Dear colleague,

The Fermi surface of a Kondo lattice encloses a volume that counts each localized spin as one more electron, provided the ground state is a Fermi liquid with the translation symmetry of the lattice. I derive this for you by Oshikawa's flux insertion, in nine problems. We compute one change of crystal momentum twice, from the Hamiltonian and from the quasiparticles, and equate the answers. The last two problems turn the result into a relation among quantum-oscillation frequencies for a model of YbRh$_2$Si$_2$.

Here are my conventions. A Bravais lattice in $d$ dimensions has primitive vectors $\mathbf a_i$ and cell volume $v$. The sample is a torus of $N=L_1\cdots L_d$ cells, at $\mathbf r=\sum_i x_i\mathbf a_i$ with $x_i=0,\dots,L_i-1$. Each cell holds conduction orbitals $\alpha$ and one localized spin one-half, $\mathbf S_{\mathbf r}$. Spins are in units of $\hbar$, and $\sigma=\uparrow,\downarrow$ stands for $+1,-1$ in formulas. The Hamiltonian is
\begin{equation}\label{H}
\begin{split}
H={}&-\sum_{\mathbf r\mathbf r'\alpha\beta\sigma}t_{\alpha\beta}(\mathbf r-\mathbf r')\,c^\dagger_{\mathbf r\alpha\sigma}c_{\mathbf r'\beta\sigma}
+\sum_{\mathbf r\alpha}J_\alpha\,\mathbf S_{\mathbf r}\cdot\mathbf s_{\mathbf r\alpha}\\
&+\frac12\sum_{\mathbf r\ne\mathbf r'}I(\mathbf r-\mathbf r')\,\mathbf S_{\mathbf r}\cdot\mathbf S_{\mathbf r'}+H_z .
\end{split}
\end{equation}
The first three terms are the hopping, the Kondo coupling to the spin $\mathbf s_{\mathbf r\alpha}$ of the electrons in orbital $\alpha$, and the exchange between localized spins. The term $H_z$ is any translation-invariant function of the occupation numbers $n_{\mathbf r\alpha\sigma}$ and of the $S^z_{\mathbf r}$, so it can hold a Coulomb repulsion and a Zeeman energy. Every coupling reaches less than halfway round the torus.

The unitary operator $T$ translates electrons and spins by $\mathbf a_1$, so that $Tc^\dagger_{\mathbf r\alpha\sigma}T^{-1}=c^\dagger_{\mathbf r+\mathbf a_1,\alpha\sigma}$. I write its eigenvalues as $e^{-iP}$ and call $P$, defined modulo $2\pi$, the crystal momentum. An electron in a Bloch state $\mathbf k$ contributes $k_1=\mathbf k\cdot\mathbf a_1$ to it, a multiple of $2\pi/L_1$. The sign $\equiv$ means equality up to an integer multiple of the stated modulus.

\subsection*{Problem 1. Two conserved charges}

The Kondo term flips conduction spins, so the number of up electrons is not conserved. Find two conserved charges, one for each spin direction, that are sums of cell operators with integer eigenvalues. Express them through the number $N_e$ of conduction electrons and the total spin component $S^z_{\rm tot}$ of electrons and localized spins together.

\textbf{Solution.} The spin-flip part of the Kondo term is $\frac12J_\alpha(S^+s^-+S^-s^+)$. The product $S^+s^-$ removes an up electron, adds a down electron and raises $S^z$ by one, all in the same cell. It therefore commutes, as does its conjugate, with
\begin{equation}\label{q}
q_{\mathbf r\sigma}=\sum_\alpha n_{\mathbf r\alpha\sigma}+\frac12+\sigma S^z_{\mathbf r}.
\end{equation}
The operator $\frac12+\sigma S^z_{\mathbf r}$ equals one if the localized spin points along $\sigma$ and zero otherwise, so $q_{\mathbf r\sigma}$ has integer eigenvalues.

A hopping term moves one unit of $q_\sigma$ from $\mathbf r'$ to $\mathbf r$. The exchange term $S^+_{\mathbf r}S^-_{\mathbf r'}$ moves one unit of $q_\uparrow$ from $\mathbf r'$ to $\mathbf r$ and one unit of $q_\downarrow$ the opposite way. All remaining terms commute with each $q_{\mathbf r\sigma}$. Hence both totals $Q_\sigma=\sum_{\mathbf r}q_{\mathbf r\sigma}$ are conserved. Their sum is $N_e+N$ and their difference is $Q_\uparrow-Q_\downarrow=2S^z_{\rm tot}$, which gives
\begin{equation}\label{Q}
Q_\sigma=\frac{N_e+N}{2}+\sigma S^z_{\rm tot}.
\end{equation}
The localized spins enter these charges although they carry no electric current.

\subsection*{Problem 2. Threading a flux}

Couple a fictitious gauge field to $Q_\uparrow$, leaving $Q_\downarrow$ uncoupled, with a flux $\phi$ through the loop of the torus that runs along $\mathbf a_1$. Measure $\phi$ as a phase, so that one flux quantum is $2\pi$. What happens to a free band? What happens to the eigenvalue of $T$ in the interacting system when $\phi$ rises from $0$ to $2\pi$?

\textbf{Solution.} Spread the vector potential uniformly over the loop. Let $D$ be the number of steps along $\mathbf a_1$ from $\mathbf r'$ to $\mathbf r$, counted with its sign and the short way round. Each term that moves a unit of $q_\uparrow$ from $\mathbf r'$ to $\mathbf r$ receives a Peierls phase:
\begin{equation}\label{twist}
\begin{split}
c^\dagger_{\mathbf r\alpha\uparrow}c_{\mathbf r'\beta\uparrow}&\to e^{-i\phi D/L_1}\,c^\dagger_{\mathbf r\alpha\uparrow}c_{\mathbf r'\beta\uparrow},\\
S^+_{\mathbf r}S^-_{\mathbf r'}&\to e^{-i\phi D/L_1}\,S^+_{\mathbf r}S^-_{\mathbf r'}.
\end{split}
\end{equation}
This defines $H(\phi)$, with $H(0)=H$. For one orbital without interactions the band is $\varepsilon(\mathbf k)=-\sum_{\mathbf R}t(\mathbf R)e^{-i\mathbf k\cdot\mathbf R}$. The phase in \eqref{twist} adds $\phi/L_1$ to $k_1$ in each term of this sum, so the up band becomes
\begin{equation}\label{band}
\varepsilon_\uparrow(k_1;\phi)=\varepsilon(k_1+\phi/L_1),
\end{equation}
with the other components of $\mathbf k$ unchanged. One flux quantum moves a particle of unit charge along its band by one step $2\pi/L_1$ of the grid of allowed wave vectors.

In the interacting system the phases depend on $\mathbf r-\mathbf r'$ and not on the position of the bond. Thus $H(\phi)$ commutes with $T$ and with both $Q_\sigma$ at every $\phi$, and so does the time-evolution operator. Start from a ground state $\Psi_0$ of $H$ with definite $Q_\sigma$ and crystal momentum $P_0$, and call the state at the end of the insertion $\Psi_1$. Then
\begin{equation}\label{keep}
T\Psi_1=e^{-iP_0}\Psi_1 ,
\end{equation}
whatever the rate at which the flux was raised.

\subsection*{Problem 3. The momentum left by one flux quantum}

The state $\Psi_1$ belongs to $H(2\pi)$, whereas $\Psi_0$ belongs to $H(0)$. Show that the unitary operator
\begin{equation}\label{U}
U=\exp\Big(\frac{2\pi i}{L_1}\sum_{\mathbf r}x_1\,q_{\mathbf r\uparrow}\Big)
\end{equation}
maps $H(2\pi)$ onto $H(0)$, and find the crystal momentum of $U\Psi_1$.

\textbf{Solution.} Both $c^\dagger_{\mathbf r\alpha\uparrow}$ and $S^+_{\mathbf r}$ raise $q_{\mathbf r\uparrow}$ by one. Conjugation with $U$ therefore multiplies each by $e^{2\pi ix_1/L_1}$, and it leaves the down electrons alone. In the Kondo term $S^+_{\mathbf r}c^\dagger_{\mathbf r\alpha\downarrow}c_{\mathbf r\alpha\uparrow}$ the two phases cancel; this cancellation is the reason why the localized spin has to appear in $U$. The terms in \eqref{twist} acquire the factor $e^{2\pi i(x_1-x_1')/L_1}$. Since $x_1-x_1'$ differs from $D$ by a multiple of $L_1$, this factor cancels the Peierls phase at $\phi=2\pi$, also on the bonds that cross the boundary. Hence
\begin{equation}\label{gauge}
UH(2\pi)U^{-1}=H(0),
\end{equation}
and $U\Psi_1$ is the final state written in the gauge in which we began.

Now translate $U$. The operator $T$ replaces $q_{\mathbf r\uparrow}$ by $q_{\mathbf r+\mathbf a_1,\uparrow}$. After relabelling, the coefficient of $q_{\mathbf r\uparrow}$ in the sum is $x_1-1$, except in the layer $x_1=0$, where it is $L_1-1$. So
\begin{equation}
TUT^{-1}=U\exp\Big(-\frac{2\pi i}{L_1}Q_\uparrow\Big)\exp\Big(2\pi i\sum_{\mathbf r:\,x_1=0}q_{\mathbf r\uparrow}\Big).
\end{equation}
The last factor is one, because each $q_{\mathbf r\uparrow}$ has integer eigenvalues. With \eqref{keep} we obtain $TU\Psi_1=e^{-i(P_0+2\pi Q_\uparrow/L_1)}U\Psi_1$. The insertion has changed the crystal momentum by
\begin{equation}\label{micro}
\Delta P\equiv\frac{2\pi Q_\uparrow}{L_1}\pmod{2\pi}.
\end{equation}
This holds for any strength of the couplings in \eqref{H}, and we have not yet assumed anything about the nature of the ground state.

\subsection*{Problem 4. The same momentum from the quasiparticles}

Assume now that the system is a Fermi liquid, in the following sense.
\begin{enumerate}
\item[(i)] The ground state keeps the translation symmetry of the lattice. The low-lying states are labelled by quasiparticle occupation numbers, which in the ground state are one on the inner side of a Fermi surface and zero on the outer side. There may be several bands.
\item[(ii)] A quasiparticle of spin $\sigma$ carries one unit of $Q_\sigma$, none of the other charge, and its wave vector $\mathbf k$. A change $\delta n$ of the occupations changes the crystal momentum by $\sum k_1\,\delta n$, and no other excitation takes up momentum.
\item[(iii)] A slow insertion keeps the system among these states, and the quasiparticles follow the flux as the unit charges in \eqref{band} do. In $U\Psi_1$ the up distribution is thus displaced by $2\pi/L_1$ in $k_1$, and the down distribution is unchanged.
\end{enumerate}
Compute $\Delta P$ from these premises.

\textbf{Solution.} Fix a band and all components of $\mathbf k$ other than $k_1$. The allowed values of $k_1$ form a ring of $L_1$ points, on which the occupied points form unbroken runs. Take a run of $p$ points that starts at $\kappa$ and ends at $\kappa+2\pi(p-1)/L_1$. The displacement empties the point $\kappa$ and fills the point $\kappa+2\pi p/L_1$, so the momentum grows by $2\pi p/L_1$. A completely filled ring does not change at all. We may still assign it $2\pi p/L_1$ with $p=L_1$, since that is zero modulo $2\pi$. Adding all runs, rings and bands gives
\begin{equation}\label{quasi}
\Delta P\equiv\frac{2\pi N^F_\uparrow}{L_1}\pmod{2\pi},
\end{equation}
where $N^F_\sigma$ is the number of grid points inside the Fermi surface of spin $\sigma$, summed over bands. The occupations changed at the ends of the runs, that is, at the Fermi surface. The integer $N^F_\sigma$ is therefore a geometric count, and its use does not require long-lived quasiparticles deep inside the surface.

Each grid point takes up a volume $(2\pi)^d/(Nv)$ of reciprocal space. If $V_\sigma$ is the enclosed volume, summed over bands, then for a large sample
\begin{equation}\label{f}
\frac{N^F_\sigma}{N}\to f_\sigma=\frac{V_\sigma v}{(2\pi)^d}.
\end{equation}
Thus $f_\sigma$ is the Fermi volume in units of the Brillouin zone.

You can check \eqref{quasi} on a closed pocket of volume $V$ in the continuum. A small displacement $\delta\mathbf k$ sweeps out the volume $\delta\mathbf k\cdot d\mathbf A$ at the surface element $d\mathbf A$, and here $\mathbf a_1\cdot\delta\mathbf k=2\pi/L_1$. The divergence theorem gives
\begin{equation}
\Delta P=\frac{Nv}{(2\pi)^d}\oint(\mathbf k\cdot\mathbf a_1)\,\delta\mathbf k\cdot d\mathbf A
=\frac{2\pi}{L_1}\,\frac{NvV}{(2\pi)^d},
\end{equation}
which is again $2\pi/L_1$ times the number of enclosed points.

\subsection*{Problem 5. From momenta to a volume}

Equate the two results and deduce the Fermi volume in terms of the filling $\nu_\sigma$, the limit of $Q_\sigma/N$. Assume that premises (i) to (iii) hold for either spin and each direction on a sequence of growing tori whose sides are pairwise coprime, and that the limits $f_\sigma$ and $\nu_\sigma$ exist and do not depend on the shape of the sample.

\textbf{Solution.} Equations \eqref{micro} and \eqref{quasi} say that the integer $Q_\uparrow-N^F_\uparrow$ is divisible by $L_1$. Nothing singled out the first direction or the up spin, so
\begin{equation}
Q_\sigma-N^F_\sigma\equiv0\pmod{L_i},\qquad i=1,\dots,d .
\end{equation}
If all sides had the same length $L$, these conditions would coincide. They would make $(Q_\sigma-N^F_\sigma)/N$ a multiple of $L^{1-d}$, which for $d\ge2$ leaves the limit undetermined. This is why we take pairwise coprime sides. In three dimensions a suitable sequence is
\begin{equation}\label{sides}
L_1=2\ell,\qquad L_2=2\ell-1,\qquad L_3=2\ell+1,
\end{equation}
with integer $\ell\to\infty$: consecutive integers are coprime, and so are two odd numbers that differ by two.

An integer divisible by each of several pairwise coprime numbers is divisible by their product, here $N$. So $(Q_\sigma-N^F_\sigma)/N$ is an integer on every torus of the sequence. A convergent sequence of integers has an integer limit, and with \eqref{f} we arrive at
\begin{equation}\label{lutt}
\frac{V_\sigma v}{(2\pi)^d}\equiv\nu_\sigma\pmod 1 .
\end{equation}
This is Luttinger's theorem, separately for each spin. The undetermined integer corresponds to filled bands, each of which adds one to $f_\sigma$ without adding any Fermi surface.

\subsection*{Problem 6. The large Fermi surface}

Let $n_c=N_e/N$ be the number of conduction electrons per cell and $m=S^z_{\rm tot}/N$ the total spin per cell. Find the Fermi volume of the Kondo lattice, first at arbitrary $m$ and then in an unpolarized state with the same Fermi surface for both spins. How much do the localized spins add when they are polarized?

\textbf{Solution.} Dividing \eqref{Q} by $N$ and inserting it in \eqref{lutt} gives
\begin{equation}\label{pol}
f_\sigma\equiv\frac{n_c+1}{2}+\sigma m\pmod 1 .
\end{equation}
In the unpolarized state $m=0$ and $V_\uparrow=V_\downarrow=V_{\rm FS}$. Multiplying by two doubles the modulus as well:
\begin{equation}\label{large}
\frac{2V_{\rm FS}\,v}{(2\pi)^d}\equiv n_c+1\pmod 2 .
\end{equation}
I call this the large count. Each localized spin contributes as much as one electron, half a zone per spin direction. Neither the couplings $J_\alpha$ nor the quasiparticle masses appear in \eqref{large}. As long as the premises hold at fixed $n_c$, the quasiparticles may become heavy and the surface may change its shape, while the volume stays the same modulo whole zones.

For the last question take the ground-state expectation value of \eqref{q}. With $n_{c\sigma}$ the mean number of conduction electrons of spin $\sigma$ per cell,
\begin{equation}
f_\sigma\equiv n_{c\sigma}+\frac12+\sigma\langle S^z_{\mathbf r}\rangle\pmod 1 .
\end{equation}
The share of the localized spins is one-half when they are unpolarized. As $\langle S^z_{\mathbf r}\rangle$ approaches $\frac12$, it tends to one for the up surface and to zero for the down surface, and both values drop out modulo one. To see the extra half zone you therefore want the Fermi surface of the weakly polarized state.

\subsection*{Problem 7. What a small Fermi surface requires}

Work in three dimensions on the tori \eqref{sides}, with $S^z_{\rm tot}=0$. (a) Switch off every coupling between electrons and localized spins, and let the electrons form an unpolarized Fermi liquid by themselves. Find their Fermi volume. (b) Suppose that the coupled system had this same volume. How much momentum would be unaccounted for? (c) What becomes of the distinction if collinear order along $z$ doubles the cell?

\textbf{Solution.} (a) The numbers of up and down electrons are now conserved separately. Problems 2 to 5 apply to the electrons alone, with $q_{\mathbf r\sigma}=\sum_\alpha n_{\mathbf r\alpha\sigma}$ and $\nu_\sigma=n_c/2$. The result is the small count,
\begin{equation}\label{small}
\frac{2V_{\rm FS}\,v}{(2\pi)^d}\equiv n_c\pmod 2 .
\end{equation}
The same formula holds for a lattice that has no localized spins.

(b) Equation \eqref{micro} still holds, with $Q_\uparrow=(N_e+N)/2$. Quasiparticles with $N^F_\uparrow\equiv N_e/2$ modulo $N$ would supply $\pi N_e/L_1$ of that momentum. The remainder is
\begin{equation}
\Delta P_{\rm rest}\equiv\frac{\pi N}{L_1}=\pi L_2L_3\equiv\pi\pmod{2\pi},
\end{equation}
because $L_2$ and $L_3$ are odd. In case (a) the decoupled spins take up this momentum, as you see by applying \eqref{micro} to them alone with their charge $N/2$. In a coupled system with unbroken translation symmetry, a small Fermi surface that follows the flux requires some degree of freedom besides the quasiparticles to take up the momentum $\pi$. Such a state violates premise (ii).

(c) Apply the premises to the doubled cell. It holds $2n_c$ electrons and two localized spins, so at $m=0$ the filling per spin direction is $n_c+1$ with the spins included and $n_c$ without them. These agree modulo one. In the ordered state the two counts are thus the same statement, and the distinction between \eqref{large} and \eqref{small} needs an odd number of localized spins per primitive cell.

\subsection*{Problem 8. Counting electrons in a model of YbRh$_2$Si$_2$}

Represent the compound by the following model, every feature of which is an assumption. The primitive cell holds one neutral formula unit. The Yb $4f$ shell holds an assumed 13 electrons, one short of a full shell, and its low-lying states are a single doublet, which plays the part of $\mathbf S_{\mathbf r}$. All other electrons count as conduction electrons. The Hamiltonian has the form \eqref{H}, so that $S^z_{\rm tot}$, formed with this pseudospin, is conserved. By the heavy-liquid side I mean the state of this model with nonzero Kondo coupling in which premises (i) to (iii) hold.

Given the atomic numbers 70 for Yb, 45 for Rh and 14 for Si, find the relation between the volumes of the electron and hole pockets on the heavy-liquid side. Compare it with the small count.

\textbf{Solution.} One formula unit has 188 electrons. Removing the $4f$ shell leaves $n_c=175$, an odd number, so that $n_c+1=176$ is even. The parity is all that matters in \eqref{large}. You may therefore drop closed core shells, each of which holds an even number of electrons. You may also count the doublet as a hole instead of an electron, since $n_c-1$ and $n_c+1$ agree modulo two.

Let $f_e$ and $f_h$ be the volumes of individual electron and hole pockets, for one spin direction and in units of the zone. A band with an electron pocket contributes $f_e$ to $f_\sigma$, a band that is full apart from a hole pocket contributes $1-f_h$, and filled bands contribute integers. At $m=0$, equations \eqref{large} and \eqref{small} become
\begin{equation}\label{comp}
\sum f_e-\sum f_h\equiv
\begin{cases}0&\text{large count}\\[2pt] \frac12&\text{small count}\end{cases}
\pmod 1 .
\end{equation}
On the heavy-liquid side the model is a compensated metal, up to whole zones: its electron and hole volumes cancel. With the localized spins left out they would miss cancellation by half a zone. In a Zeeman field, \eqref{pol} replaces the zero in \eqref{comp} by $\sigma m$, so that the two spin directions depart from compensation by opposite amounts.

\subsection*{Problem 9. The frequencies on the heavy-liquid side}

Give the model a body-centred tetragonal lattice with assumed constants $a=0.4$~nm and $c=1.0$~nm. Assume that for each spin its Fermi surface consists of one electron pocket and one hole pocket, in different bands, both spheroids with their axis along $c$. Write $F_c$ for the oscillation frequency with the field along that axis and $F_a$ for the field perpendicular to it. Suppose that in the weak-field limit, where $m\to0$, you have the made-up readings $F^e_c=6000$~T, $F^e_a=4000$~T and $F^h_c=8000$~T.

(a) Predict $F^h_a$. (b) Could the two pockets satisfy the small count instead? (c) If each of the four frequencies is known to within 2 percent, how well is $f_e-f_h$ determined?

\textbf{Solution.} (a) The conventional cell contains two lattice points, so the primitive cell has $v=a^2c/2=0.0800$~nm$^3$. The zone volume is $(2\pi)^3/v=3101$~nm$^{-3}$.

For closed semiclassical orbits, Onsager's relation connects a frequency with an extremal cross-section $A$ of the Fermi surface through $F=\hbar A/(2\pi e)$, where $e$ is the elementary charge. A spheroid with equatorial semi-axis $k_a$ and polar semi-axis $k_c$ has $A=\pi k_a^2$ for the field along $c$ and $A=\pi k_ak_c$ for the perpendicular field. Hence
\begin{equation}\label{axes}
k_a=\sqrt{\frac{2eF_c}{\hbar}},\qquad k_c=k_a\frac{F_a}{F_c},
\end{equation}
and its volume is
\begin{equation}\label{vol}
V=\frac{4\pi}{3}k_a^2k_c=\frac{4\pi}{3}\Big(\frac{2e}{\hbar}\Big)^{3/2}F_a\sqrt{F_c}.
\end{equation}
The electron pocket has $V=217$~nm$^{-3}$, or $f_e=0.0701$. Both $f_e$ and $f_h$ lie between zero and one, so the large count in \eqref{comp} demands $f_h=f_e$. By \eqref{vol} this is
\begin{equation}\label{pred}
F^h_a=F^e_a\sqrt{\frac{F^e_c}{F^h_c}}=3464\ \mathrm{T}.
\end{equation}
The lattice constants have cancelled, and no effective mass was needed. The two pockets are then as follows.
\begin{center}
\begin{tabular}{lcccc}
pocket & $F_c$ (T) & $F_a$ (T) & $k_a$ (nm$^{-1}$) & $k_c$ (nm$^{-1}$)\\
\hline
electron & 6000 & 4000 & 4.27 & 2.85\\
hole & 8000 & 3464 & 4.93 & 2.13
\end{tabular}
\end{center}
We must check that they are closed. The reciprocal lattice vectors are $2\pi(j_1/a,\,j_2/a,\,j_3/c)$ with integers of even sum. For the assumed constants the shortest lies along $c$ and has length $4\pi/c$. All four semi-axes are smaller than half of this, $2\pi/c=6.28$~nm$^{-1}$, so neither pocket touches its periodic images.

(b) Since $f_e<\frac12$, the small count would demand $f_h=f_e+\frac12=0.570$. The reading $F^h_c$ fixes the equatorial semi-axis of the hole pocket, so by \eqref{vol} its polar semi-axis would have to be 17.4~nm$^{-1}$. This exceeds $2\pi/c$: the pocket would overlap its own image and could not be a closed spheroid. The two pockets cannot satisfy the small count. If you find the fourth frequency at the value \eqref{pred}, the small count could be restored by further sheets, but their net volume would have to be half a zone, 1550~nm$^{-3}$, modulo whole zones.

The frequency $F^h_c$ is varied in the figure, which shows the polar semi-axis $k_c$ that each count demands of the hole pocket, with the lattice constants, $F^e_c=6000$~T and $F^e_a=4000$~T held fixed. Each count fixes the volume of the pocket, so both curves fall as $1/F^h_c$. Over the whole range shown, and not only at your reading of 8000~T, the large count stays below $2\pi/c$ and the small count lies above it, where the pocket would overlap its own image.

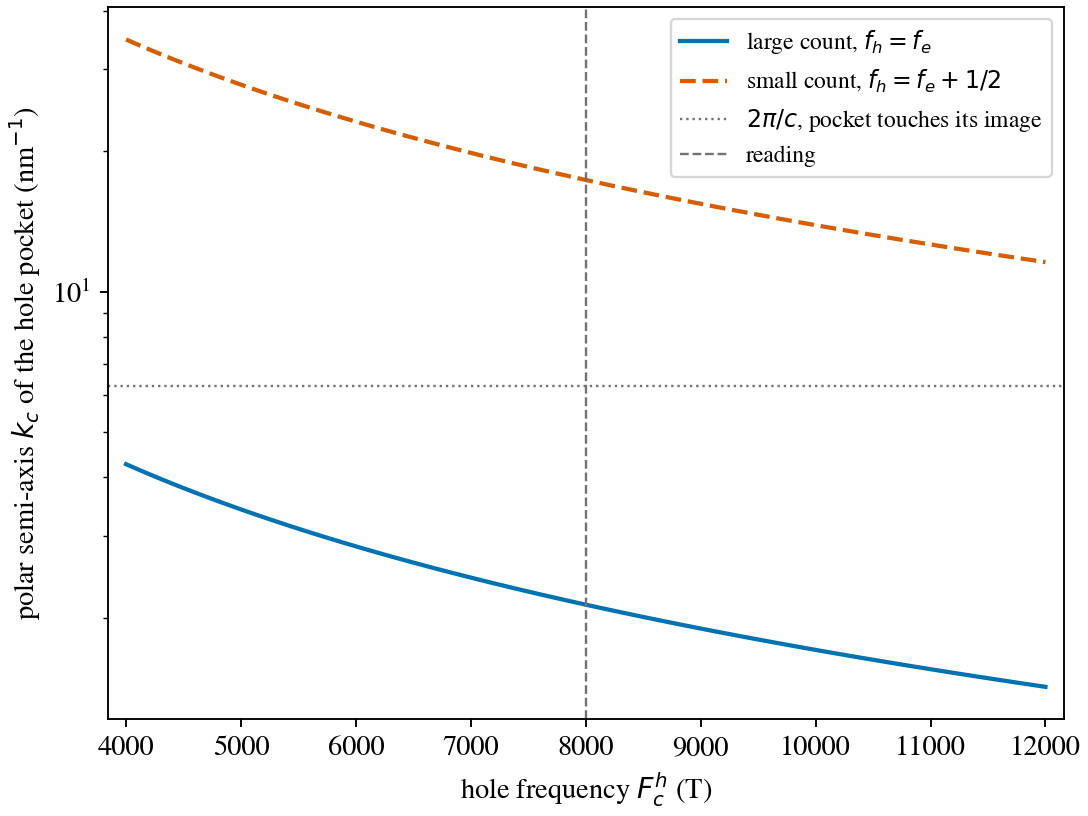

(c) Let $\eta$ bound the relative error of each frequency. By \eqref{vol}, to first order in the errors,
\begin{equation}
\frac{\delta V}{V}=\frac{\delta F_a}{F_a}+\frac12\,\frac{\delta F_c}{F_c},
\end{equation}
so each volume has a relative error of at most $3\eta/2$. With $f_h=f_e$ the errors of the two pockets add to
\begin{equation}
|\delta(f_e-f_h)|\le3\eta f_e=0.0042.
\end{equation}
This is less than a hundredth of the half zone that separates the two counts in \eqref{comp}.

These numbers belong to the model: one pseudospin per primitive cell, conserved charges $Q_\uparrow$ and $Q_\downarrow$, an unpolarized Fermi liquid obeying (i) to (iii), and two spheroidal pockets that make up the whole Fermi surface. Under those premises the large Fermi surface shows itself in your four frequencies as the equality $F^e_a\sqrt{F^e_c}=F^h_a\sqrt{F^h_c}$.

With best regards